# A trace of the mirror image, and a trace of salt in ice

Many people expect a nearly pure solid to begin melting just below its pure melting point, and to begin closer to it the purer it is. Salted ice behaves otherwise: warmed slowly from deep cold, it forms its first brine near −21 °C, whether it holds a pinch of salt or a handful. The figure shows the same test for a model chiral substance. Crystals of one form, R, melt at 350 K, and a few separate crystals of its mirror image, S, are mixed in.

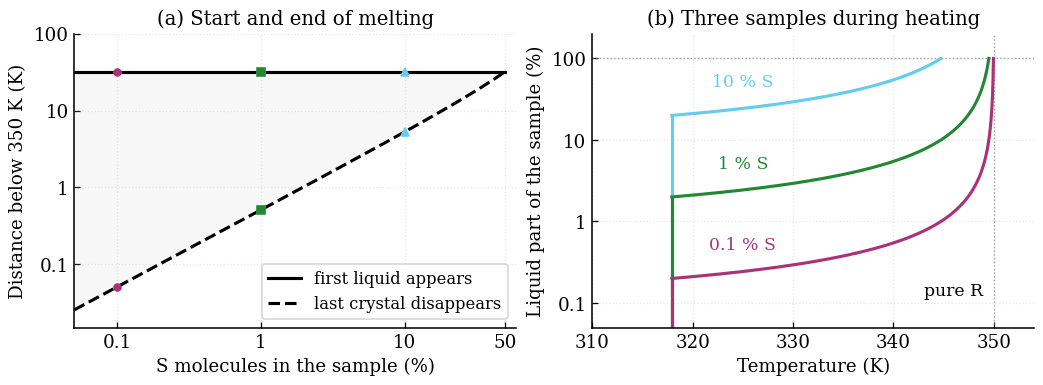

**What carries over.** In (a), follow the markers from right to left. The lower ones, on the dashed line, obey the familiar rule: ten times less S, about ten times less depression. But that rule describes the *end* of melting. The upper markers, where melting starts, do not move. Read their common temperature from the vertical lines in (b).

The reason is local. Where R and S crystals supply the same liquid, each form dilutes the other, and the temperature at which this liquid becomes stable does not depend on how much of either crystal is left over.

**What changes.** The first brine is about 23 % salt by mass, a proportion particular to salt and water. Here symmetry sets the proportion: mirror-image crystals melt equally easily, so the first liquid must hold R and S equally. Check this in (b): divide the height at which each vertical line ends by that sample's S content. All three give the same number, the molecules of liquid per S molecule.

**Why the early start is easily missed.** Follow the 0.1 % curve to 349 K. Only about 5 % of the sample is liquid there, so roughly 95 % melts in the last kelvin. An observer watching for collapse would report a sharp melting point near 350 K.

The calculation assumes equilibrium, an ideal liquid, no conversion between the forms, and crystals that admit none of the other form. The last condition is vital: if R crystals could dissolve the trace of S, the early liquid need not appear. Ice passes this test well, because it takes up almost no salt.